QUESTION

How do I get the saddle-point scattering of Sb in Ag from electromigration drift?

I want to analyse dilute Sb in Ag with the ballistic wind force of Fiks and of Huntington and Grone. A very thin layer of Sb, buried in an Ag wire, is annealed under a steady current density j. Afterwards its profile is a Gaussian whose centre has moved by X relative to the lattice, toward the anode, and whose standard deviation is w. All lengths and areas refer to the anneal temperature. The readings were made up for this exercise and rounded as data are. ρ is the resistivity of the wire at the anneal temperature T.

run | T (K) | ρ (nΩ·m) | X (μm) | w (μm)
1 | 950 | 57 | 19.8 | 85
2 | 1010 | 61 | 22.9 | 96
3 | 1070 | 66 | 25.9 | 104
4 | 1130 | 70 | 28.5 | 112
5 | 1190 | 75 | 29.2 | 118

Other data, also made up:
• j = 5000 A/cm², with a relative standard error ε = 0.01 shared by all runs
• standard errors of 0.5 μm in each X and 1 μm in each w, all independent
• residual resistivity of Sb in Ag: r₀ = 72 ± 1 nΩ·m per atomic percent

My notes say that the wind term is half its saddle-point value. So I took half of the wind charge that follows from r₀, with an assumed z = 1 free electron per atom. For run 3 this gives an effective charge number of −54.5, while the drift gives −134. Where is the mistake? And what do the data say about the scattering at the saddle point and about the direct charge Z_d, with errors?

ANSWER

The factor ½ belongs to the saddle-point value, and it holds when the scattering vanishes at the lattice site. Your r₀ is the lattice-site value, and it is not zero. The path average is then half the sum of the site value and the saddle value, so drift data and r₀ together yield the saddle value.

1. The force at a fixed position

Take e > 0, electrons of charge −e, a free-electron gas of density n, and elastic scattering by a spherically symmetric defect. With relaxation time τ, the field E displaces the Fermi sphere by

δk = −eEτ/ħ.

An electron of wavevector k and speed v gives the defect momentum at the mean rate ħk v σ_tr per unit electron density, where σ_tr is the cross-section weighted with 1 − cos θ. The Pauli factors drop out of the sum over states, because the elastic rates k → k′ and k′ → k are equal. Hence

F_wind = ∫ d³k/(4π³) f(k) ħk v σ_tr.

The undisplaced sphere contributes zero. To first order in δk, the displacement adds a surface layer of thickness δk cos θ, with θ now the angle between k and δk. The angular integral of cos²θ is 4π/3, so

F_wind = ħδk v_F σ_tr k_F³/(3π²) = n ħδk v_F σ_tr = −n l σ_tr eE,

with n = k_F³/(3π²) and l = v_F τ. Adding the direct force Z_d eE gives F = Z eE with

Z = Z_d − n l σ_tr.

Now replace the cross-section by a resistivity. The total is ρ = m/(ne²τ). Defects of density N_d contribute ρ_d = m N_d v_F σ_tr/(ne²). Therefore N_d l σ_tr = ρ_d/ρ, and

Z = Z_d − (n/N_d)(ρ_d/ρ).

For p atomic percent of a dilute impurity, N_d = pN/100, ρ_d = r p and n = zN, where N is the density of atoms. The concentration cancels:

Z = Z_d − 100 z r/ρ.

2. The average along the jump

Let the atom jump from x = 0 to x = a, with the saddle at a/2. Assume that the scattering varies as

r(x) = r₀ + (r_s − r₀) sin²(πx/a).

Here r_s is the resistivity per atomic percent that Sb atoms held at the saddle would cause. I take Z_d as constant along the path, and the site value next to a vacancy as equal to your r₀.

The force is symmetric about the saddle. It therefore lowers the forward barrier by F̄a/2 and raises the backward barrier by the same amount, where F̄ is the path average. For independent jumps along a line and F̄a ≪ k_B T, the drift velocity is v_drift = D F̄/(k_B T). What drift measures is thus the average

Z* = Z_d − 100 z r̄/ρ, with r̄ = (r₀ + r_s)/2.

Setting r₀ = 0 gives r̄ = r_s/2, which is the rule in your notes. Halving r₀ itself does not follow from it.

3. From the profile to a straight line

A thin layer that drifts and diffuses has X equal to |v_drift| t and w² = 2Dt. The anneal time t cancels in the ratio X/w². With E = ρj, and X counted toward the anode (against E),

Z* = −2X k_B T/(w² e ρ j).

Define Y = −ρZ*. Then

Y = 2X k_B T/(w² e j) = 100 z r̄ − Z_d ρ.

If r̄ and Z_d do not depend on temperature, Y is a straight line in ρ. Its slope is −Z_d and its intercept is 100 z r̄.

Because Y varies as X/w², the independent errors u_X and u_w give

u_i = Y_i √[(u_X/X_i)² + (2u_w/w_i)²].

run | Y (μΩ·m) | u (μΩ·m) | Z*
1 | 8.97 | 0.310 | −157
2 | 8.65 | 0.261 | −142
3 | 8.83 | 0.241 | −134
4 | 8.85 | 0.222 | −126
5 | 8.60 | 0.207 | −115

4. The fit and its errors

Use weights g_i = 1/u_i² and define

S = Σg_i, ρ̄ = Σg_i ρ_i/S, Ȳ = Σg_i Y_i/S, Q = Σg_i (ρ_i − ρ̄)².

Weighted least squares gives

Z_d = −Σg_i (ρ_i − ρ̄) Y_i/Q
r̄ = (Ȳ + Z_d ρ̄)/(100 z)
r_s = 2r̄ − r₀.

Both Ȳ and Z_d are linear in the Y_i. With the weights held fixed, their variances are 1/S and 1/Q. Their covariance is proportional to Σg_i (ρ_i − ρ̄), which is zero. The error of j acts differently: it multiplies every Y by one common factor, so it rescales Z_d and r̄ together, and more runs do not average it away. Adding the independent parts in quadrature,

u²(Z_d) = 1/Q + (εZ_d)²
u²(r̄) = (1/S + ρ̄²/Q)/(100 z)² + (εr̄)²
u²(r_s) = 4u²(r̄) + u²(r₀).

I treat T and ρ as free of error. As a check on ρ, an error of half its last printed digit, 0.5 nΩ·m, shifts a residual by 5.8 nΩ·m at the fitted slope. That is less than a tenth of every u_i.

The numbers are ρ̄ = 67.4 nΩ·m and Ȳ = 8.76 μΩ·m, and from them

Z_d = 12 ± 18
r̄ = 95 ± 12 nΩ·m per atomic percent
r_s = 119 ± 24 nΩ·m per atomic percent.

The sum of squared residuals, each divided by its u_i, is 1.0. This is below 3, the number of runs less the two fitted parameters, so the scatter gives no reason to reject the line.

The error of Z_d exceeds its value, so the data do not fix even its sign. If all u_i shrink by one common factor, the statistical part of that error shrinks by the same factor. With the same five resistivities, a common factor of 18 would bring it down to one unit of charge.

5. What can be said about the saddle

The poorly known slope also spoils r_s, because the intercept lies at ρ = 0, far from the mean resistivity of the runs. A bound on Z_d removes most of this error. For fixed Z_d, least squares gives

r_s = (Ȳ + Z_d ρ̄)/(50 z) − r₀
u²(r_s) = [1/S + (εȲ)²]/(50 z)² + u²(r₀).

One unit of Z_d moves r_s by ρ̄/(50 z) = 1.35 nΩ·m per atomic percent.

Suppose that Z_d lies between 0 and an assumed upper bound of 5. The two ends give

Z_d = 0: r_s = 103 ± 3 nΩ·m per atomic percent
Z_d = 5: r_s = 110 ± 3 nΩ·m per atomic percent.

In the free-electron model r is proportional to σ_tr, so r_s/r₀ is also the ratio of the cross-sections at saddle and site. Since r_s/r₀ = 2r̄/r₀ − 1, its error is

u(r_s/r₀) = (2r̄/r₀) √[(u(r̄)/r̄)² + (u(r₀)/r₀)²],

where u(r̄) now belongs to the fit with fixed Z_d. The ratio is 1.43 ± 0.05 at the lower end and 1.53 ± 0.05 at the upper end. At both ends it exceeds 1 by more than five standard errors. Within this model and this range of Z_d, the made-up data say that Sb scatters more strongly at the saddle than at the lattice site.

The extrapolation of Y to ρ = 0, where each line reaches its intercept 100 z r̄, is plotted for the fit with free Z_d and for the fits with Z_d fixed at 0 and at 5, all with z = 1. The three lines lie close together among the five runs but spread apart toward ρ = 0, so the intercept, and with it r_s, depends on the slope.

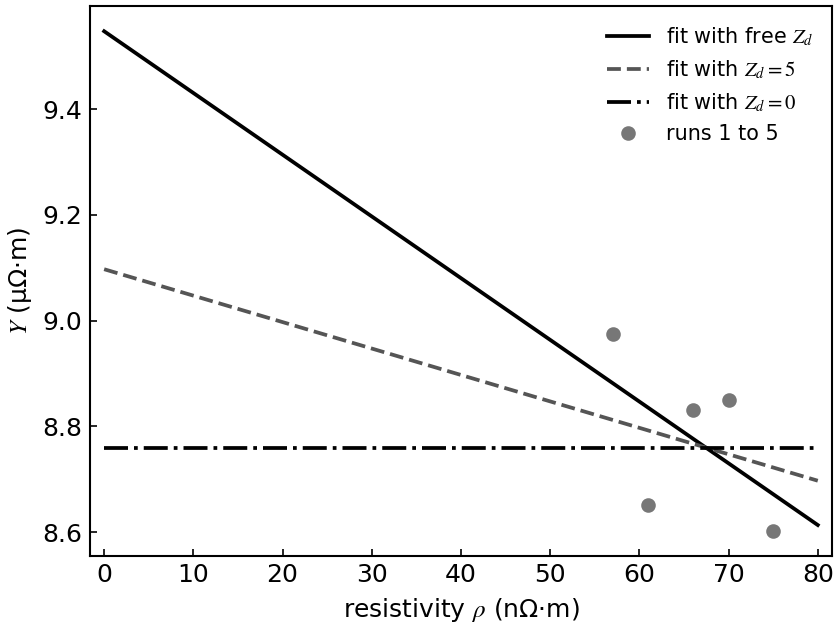

6. Running it forward

Put Z_d = 5 and its r_s back into r(x), average over the path, and compute the displacement for run 3. The result is X = 25.7 μm, against a reading of 25.9 ± 0.5 μm. Your own estimate, half of the r₀ value with no direct charge, would give 10.6 μm. That estimate already contains the site term ½ r₀. What it lacks is the saddle term ½ r_s, part of which the positive direct charge offsets.